Preferential solvation from Kirkwood-Buff integrals, ending with Ag⁺ in water and acetonitrile

Notation and premises

I place one solute particle S in an unbounded, uniform fluid mixture of A and B at fixed temperature and pressure. No second solute particle and no counterion is near it: this is what I mean by a dilute solute. The bulk number densities are ρ_A = ρ x_A and ρ_B = ρ x_B, with x_A + x_B = 1 and both fractions above zero. Each solvent molecule is located by one chosen atom. The pair function g_Si(r) is the mean density of species i at distance r from S, averaged over directions and divided by ρ_i, so g_Si → 1 far away.

For a sphere of radius R centred on S, with volume V = 4πR³/3, I define

G_Si(R) = 4π ∫₀ᴿ [g_Si(r) − 1] r² dr.

The Kirkwood-Buff integral G_Si is the limit R → ∞. A correlation volume V_c is a sphere beyond which g_SA = g_SB = 1, so that G_Si(R_c) = G_Si. I also write

D = G_SB − G_SA,
Ḡ = x_A G_SA + x_B G_SB,
δ = x_B(local) − x_B.

Problem 1. Counting neighbours

How many molecules of species i does the sphere hold on average? What lower bound follows for G_Si(R), and does the space occupied by the solute belong to V?

Solution. A thin shell at r holds 4πr² ρ_i g_Si(r) dr molecules on average. I write g_Si = 1 + (g_Si − 1) and integrate from 0 to R:

N_i(R) = ρ_i [V + G_Si(R)].

The first term is what the same sphere would hold at bulk density. The second, ρ_i G_Si(R), is the surplus or deficit caused by S.

Since a density cannot be negative, N_i(R) ≥ 0, and therefore G_Si(R) ≥ −V.

To settle the question of the core, I take g_Si = 0 for r < d and g_Si = 1 outside. Then G_Si(R) = −4πd³/3 for R > d, and the count is ρ_i (4πR³/3 − 4πd³/3), which is the bulk density times the accessible space. The core has been removed once, through G_Si. So V must be the full sphere, core included; removing the core from V as well would subtract it twice.

Problem 2. The local mole fraction

I define the local mole fraction as the ratio of mean numbers, x_B(local) = N_B/(N_A + N_B). Express δ through the Kirkwood-Buff integrals.

Solution. With the counts from Problem 1 for the correlation volume,

N_B = ρ x_B (V_c + G_SB),
N_A + N_B = ρ [x_A (V_c + G_SA) + x_B (V_c + G_SB)] = ρ (V_c + Ḡ).

The density cancels in the ratio:

x_B(local) = x_B (V_c + G_SB)/(V_c + Ḡ).

Subtracting x_B leaves the numerator x_B (G_SB − Ḡ). Because 1 − x_B = x_A,

G_SB − Ḡ = (1 − x_B) G_SB − x_A G_SA = x_A (G_SB − G_SA).

Hence

δ = x_A x_B (G_SB − G_SA)/(x_A G_SA + x_B G_SB + V_c).

Nothing in these steps used g_Si = 1 outside the sphere. The same formula therefore holds for any radius R at which the sphere holds molecules on average, provided that V_c is replaced by V and each G_Si by G_Si(R). I shall need this form for a single shell and for a slowly decaying tail.

Exchanging the labels A and B reverses the sign of D and leaves the denominator alone. So x_A(local) − x_A = −δ, as it must be when the two local fractions add up to one.

Problem 3. What decides the sign

Show which quantity fixes the sign of δ. Can S prefer B although G_SB is negative?

Solution. From Problem 2 the denominator is V_c + Ḡ = (N_A + N_B)/ρ. It is positive as soon as the sphere holds molecules on average. The factor x_A x_B is positive as well. The sign of δ is therefore the sign of D = G_SB − G_SA.

A negative G_SB does not exclude a preference for B. I take x_A = x_B = 1/2, G_SA = −V_c/2 and G_SB = −V_c/4. Both species are depleted around the solute, but

δ = (1/4)(1/4)/(1 − 3/8) = 1/10,

so the local fraction of B is 3/5. Direct counting agrees: the numbers of A and B stand in the ratio 1/2 to 3/4, which again gives 3/5.

The ratio form makes the comparison plain. If N_A > 0, dividing N_B by N_A gives

x_B(local)/x_A(local) = (x_B/x_A) · (V_c + G_SB)/(V_c + G_SA).

The bulk ratio is multiplied by a factor that exceeds one when G_SB > G_SA. A contribution common to both integrals, such as the same excluded core, drops out of D. It still enters the denominator of δ, so it changes the size of the preference but not its direction.

Problem 4. Large volumes and the conserved excess

Find the behaviour of δ when V_c is made large at fixed G_SA and G_SB. Which quantity stays the same when I enlarge the sphere?

Solution. I compare the number of B molecules with the number that the same total would contain at bulk composition:

Γ = N_B − x_B (N_A + N_B).

Inserting the counts,

Γ = ρ x_B (V_c + G_SB) − ρ x_B (V_c + Ḡ) = ρ x_A x_B D.

The volume has cancelled. Once the sphere contains all the correlations, Γ no longer depends on its radius. The local mole fraction does, because

δ = Γ/(N_A + N_B),

and the same excess is shared among more and more molecules. Multiplying δ by V_c and letting V_c grow gives

V_c δ → x_A x_B (G_SB − G_SA).

Thus δ itself goes to zero, with the leading form

δ_lead = x_A x_B (G_SB − G_SA)/V_c.

For D ≠ 0 the relative error of this form follows by division:

δ_lead/δ − 1 = (V_c + Ḡ)/V_c − 1 = Ḡ/V_c.

The leading form is too large in magnitude when Ḡ > 0 and too small when Ḡ < 0. A value of δ has a meaning once its volume is stated, whereas D and Γ need no such statement.

Problem 5. A solvent built from two shells

Let both species have g = 0 for r < d. Between d and s let g_Si = p_i, between s and t let g_Si = q_i, and beyond t let g_Si = 1. Find D. Can the first shell be rich in B while the correlation volume as a whole is poor in it?

Solution. The core and the two shells have the volumes

v₀ = 4πd³/3,
v₁ = 4π(s³ − d³)/3,
v₂ = 4π(t³ − s³)/3.

In each region g − 1 is constant, so the integral is a sum:

G_Si = −v₀ + (p_i − 1) v₁ + (q_i − 1) v₂,
D = (p_B − p_A) v₁ + (q_B − q_A) v₂.

For the smaller sphere R = s I use the truncated form of Problem 2. There V + G_Si(s) = p_i v₁, which gives

x_B(first shell) = x_B p_B/(x_A p_A + x_B p_B).

The first shell is richer in B than the bulk when p_B > p_A. The correlation volume is richer in B when D > 0, which means p_B > p*, with

p* = p_A + (q_A − q_B) v₂/v₁.

If q_A > q_B, then p* lies above p_A. For every p_B between p_A and p* the first shell is enriched in B while the correlation volume is depleted of it. The outer shell then outweighs the contact shell, and the sign of D describes the sum of both.

Problem 6. The slow tail around an ion

In a uniform dielectric the field of a charge falls as 1/r². Suppose that the density of species i responds in proportion to the square of this field, so that g_Si − 1 = c_i (t/r)⁴ for r > t. Does the Kirkwood-Buff integral converge, and what becomes of the large-volume limit?

Solution. The tail adds to the integral up to R

4π c_i t⁴ ∫ dr/r² = 4π c_i t³ (1 − t/R),

with the integral taken from t to R. It converges to 4π c_i t³. Half of this amount has been collected at R = 2t, and the other half lies outside.

For a general power n in place of 4 and n ≠ 3, the same integration gives 4π c_i t³ [(R/t)³⁻ⁿ − 1]/(3 − n). At n = 3 it gives 4π c_i t³ ln(R/t). For c_i ≠ 0 the limit R → ∞ is therefore finite when n > 3, and the ionic tail with n = 4 meets this condition.

There is now no radius beyond which g_Si = 1, so I use the truncated integrals. With D(t) the difference collected up to t,

D(R) = D(t) + 4π (c_B − c_A) t³ (1 − t/R),
D(∞) = D(t) + 4π (c_B − c_A) t³.

Because Ḡ(R) stays finite while V grows, the product V δ(R) still tends to x_A x_B D(∞). The limit of Problem 4 survives with the complete integrals in it. The approach is slower, however. The part missing from D falls as 1/R when c_A ≠ c_B, whereas the correction Ḡ/V falls as 1/R³.

Problem 7. Ag⁺ in water and acetonitrile

Let S be Ag⁺, A water and B acetonitrile, with x_B = 0.25 in the bulk. I locate water by its oxygen atom and acetonitrile by its nitrogen atom. The following parameters are assumed and define a model of this solution:

total number density ρ = 22 nm⁻³
radii d = 0.2 nm, s = 0.3 nm, t = 0.5 nm
first shell p_A = 0.8, p_B = 7
second shell q_A = 0.9, q_B = 0.8

(a) Find the Kirkwood-Buff integrals and the local mole fraction in the correlation volume of radius t.
(b) Compare with the first shell and with a larger sphere.
(c) Find the p_B at which the preference disappears.
(d) Add an ionic tail to the acetonitrile distribution, with assumed amplitudes c_B = −0.05 and c_A = 0.

Solution.

(a) The volumes are v₀ = 0.0335 nm³, v₁ = 0.0796 nm³ and v₂ = 0.411 nm³. Problem 5 then gives

G_SA = −0.0905 nm³,
G_SB = 0.362 nm³,
D = 0.452 nm³.

D is positive, so the model ion prefers acetonitrile. With V_c = 0.524 nm³ and Ḡ = 0.0226 nm³,

δ = 0.155, x_B(local) = 0.405.

The leading form of Problem 4 gives δ_lead = 0.162. It is larger than δ by 4.3 %, which is the ratio Ḡ/V_c, and the direction agrees with Ḡ > 0. The excess of acetonitrile over bulk composition is Γ = 1.87 molecules.

(b) The first shell holds 1.05 water molecules and 3.06 acetonitrile molecules on average. Its mole fraction of acetonitrile is 0.745, well above the value for the whole correlation volume. For a sphere of radius 1 nm the integrals are unchanged, since g = 1 beyond t, but the volume has grown. The local fraction drops to 0.270, and at 2 nm it is 0.253. All of these numbers describe the same ion in the same solution. From t outward they share the same Γ, and the differences between them come from the number of molecules over which Γ is spread.

(c) The preference over the correlation volume vanishes at

p* = 1.32.

This is above p_A = 0.8, because q_A > q_B. As an example between the two I set p_B = 1 and keep every other parameter. The first shell then has the acetonitrile fraction 0.294, above the bulk value 0.25, while the correlation volume has 0.239, below it. A count of the contact shell and the Kirkwood-Buff measure would report opposite preferences for this variant of the model.

Part (c), the disappearance of the preference, is shown here by the local acetonitrile fractions in the first shell and in the correlation volume as p_B varies, with x_B = 0.25, p_A = 0.8, q_A = 0.9, q_B = 0.8 and the radii d = 0.2 nm, s = 0.3 nm and t = 0.5 nm held fixed. The first-shell curve crosses the bulk value at p_A, the curve for the correlation volume only at p* = 1.32. Between these two crossings the first shell lies above the bulk fraction and the correlation volume below it.

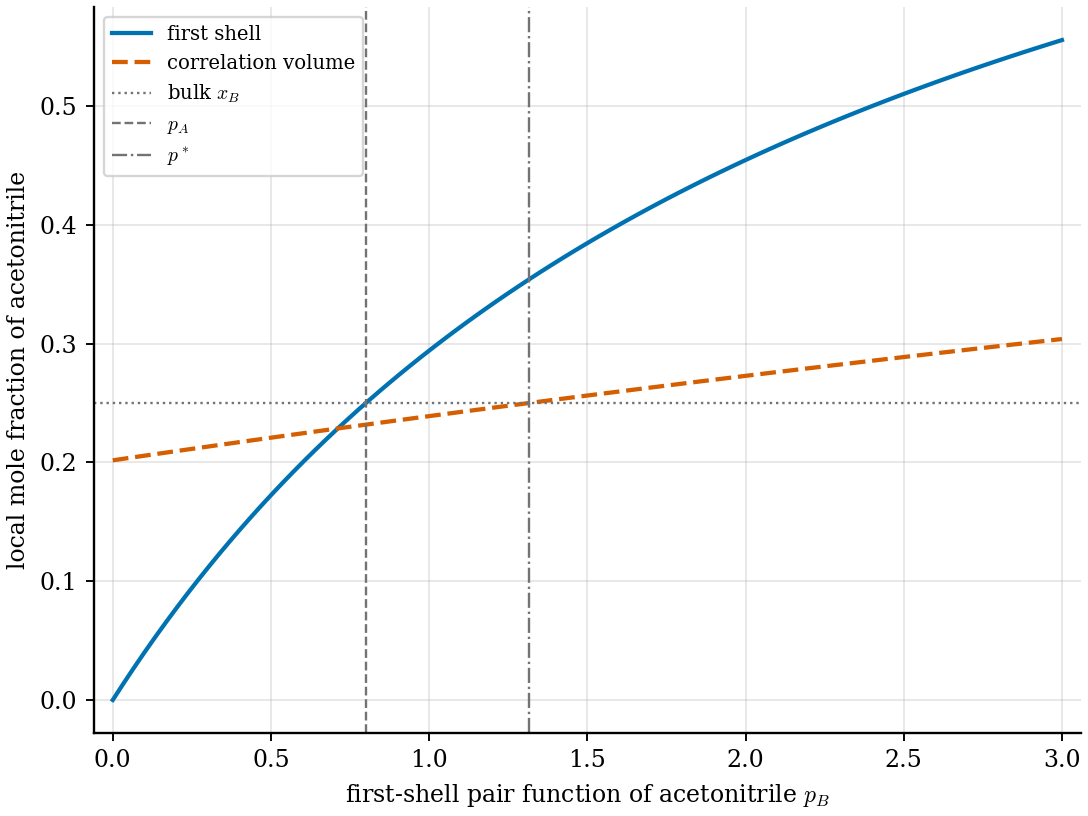

(d) I return to p_B = 7 and add the tail. By Problem 6 the complete difference becomes

D(∞) = 0.374 nm³,

which is lower than the value without a tail by 17 %. The sign is unchanged, so the ion still prefers acetonitrile. The truncated form of Problem 2, with D(R) and Ḡ(R), gives the following values for the model with its tail:

R = 0.3 nm: x_B(local) = 0.745, Γ(R) = 2.04
R = 0.5 nm: x_B(local) = 0.405, Γ(R) = 1.87
R = 1 nm: x_B(local) = 0.268, Γ(R) = 1.70
R = 2 nm: x_B(local) = 0.252, Γ(R) = 1.62
R → ∞: x_B(local) → x_B, Γ(R) → 1.54

The local fraction returns to the bulk value, while the excess approaches a number different from zero. That number is ρ x_A x_B D(∞). For the model ion, the preference for acetonitrile is therefore stated without a choice of volume by G_SB − G_SA, and the local mole fraction translates it into a composition once a volume has been chosen.